Dear Marta,

The usual depolarisation formula for your Se layer on Si(001) rests on one assumption that deserves a closer look: the silicon does not respond to the dipoles. Dropping it adds an image field, which I derive and size here for a model layer before metal deposition.

The starting formula

Take a square array of point dipoles with areal density N, all normal to the surface, with vacuum above. Each has moment p, positive outward, and polarisability volume a_p, so a local field E induces the moment 4πε₀a_p E. Let p₀ be the moment without any field from the layer or its images. The neighbours in the plane produce the field

E = −σ N^(3/2) p/(4πε₀), σ = Σ′(m² + n²)^(−3/2) = 9.03,

where the sum runs over all integer pairs except (0, 0). Inserting E into p = p₀ + 4πε₀a_p E gives

p = p₀/(1 + σ a_p N^(3/2)).

The potential step from silicon to vacuum is Δφ = Np/ε₀. Setting its derivative with respect to N to zero puts its maximum at σ a_p N^(3/2) = 2.

The assumption enters with E: the sum contains the other dipoles of the layer and nothing else.

Letting the silicon respond

Replace the silicon by a half-space without free carriers, with static dielectric constant ε and a sharp plane boundary a distance d below the dipoles. A charge q outside then has an image −βq, with β = (ε − 1)/(ε + 1). Reflection also reverses the order of the two charges in a normal dipole, so the image dipole is +βp and points the same way as the original.

At a dipole site, every image lies a height h = 2d below, at lateral distance r. Together the images give

E_im = βp/(4πε₀) Σ (2h² − r²)/(r² + h²)^(5/2).

The site's own image, at r = 0, is included. Each term is the second derivative of 1/√(r² + h²) with respect to h. The two-dimensional Fourier transform of that function is 2π exp(−Gh)/G, so Poisson summation turns the lattice sum into N^(3/2) s(u), with

s(u) = 4π² Σ g exp(−4πgu), g = √(m² + n²), u = d√N.

The g = 0 term vanishes. A laterally uniform dipole sheet has no average field outside itself, so it does not polarise the silicon on average, and Δφ = Np/ε₀ still holds. What changes is p:

p = p₀/(1 + a_p N^(3/2) [σ − β s(u)]).

The leading part of s is 16π² exp(−4πd√N), from the four terms with g = 1. The image field opposes the depolarisation, and this leading part decays exponentially with the ratio of height to spacing.

Size for the model layer

For silicon I use ε = 11.7 (300 K, compiled value, Ioffe Institute), which gives β = 0.843. The other inputs are assumed: spacing 0.4 nm, a_p = 4 Å³, p₀ = 0.3 D and d = 0.15 nm. The results therefore belong to this model, not to a measured Se layer.

Without images: p/p₀ = 0.639, Δφ = 0.451 V
With images: p/p₀ = 0.679, Δφ = 0.480 V

The correction raises the step by 28.2 mV, or 6.25 percent. If the assumed height is 0.2 nm instead, the increase is 1.11 percent. The height of the dipoles above the dielectric boundary is thus a sensitive input.

The maximum moves as well. With K(u) = σ − β s(u) and d held fixed, the condition dΔφ/dN = 0 becomes

a_p N^(3/2) [K + u dK/du] = 2.

For d = 0.15 nm, its solution lies at a density 5.72 percent below the uncorrected one. Increasing N weakens the help from the images, so the step turns over earlier. The model layer itself, with σ a_p N^(3/2) = 0.565, lies below the uncorrected maximum.

A caution for your fits

My p₀ excludes the images. If you extrapolate the moment per dipole to zero coverage on silicon, each dipole keeps its own image, and you obtain

p_d = p₀/(1 − β a_p/(4d³)),

provided β a_p/(4d³) < 1. Here that quantity is 0.250. Putting p_d in place of p₀ in the formula without images overestimates the model's step by 25.4 percent. The sign of the error thus depends on which moment you start from: p₀ gives too small a step, p_d too large a one. For a fit to a coverage series in this model, use the formula with images and let p₀ and d be common to all coverages.

The potential step Δφ is plotted against the density N for the formula with images and for the one without, the latter with either p₀ or p_d as the starting moment; a_p = 4 Å³, p₀ = 0.3 D and d = 0.15 nm are held fixed. The curve with images lies closer to the p_d curve at the low-density end and merges with the p₀ curve without images as N grows, so neither starting moment makes the formula without images fit the whole series.

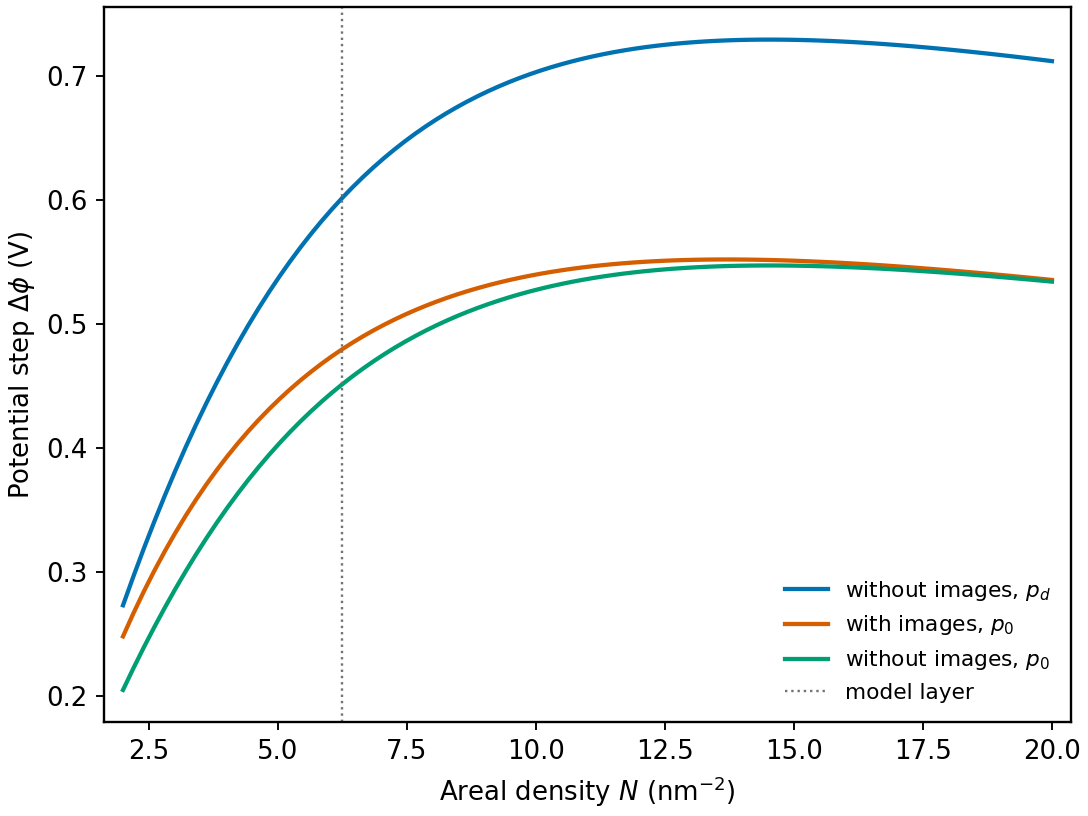

Tomas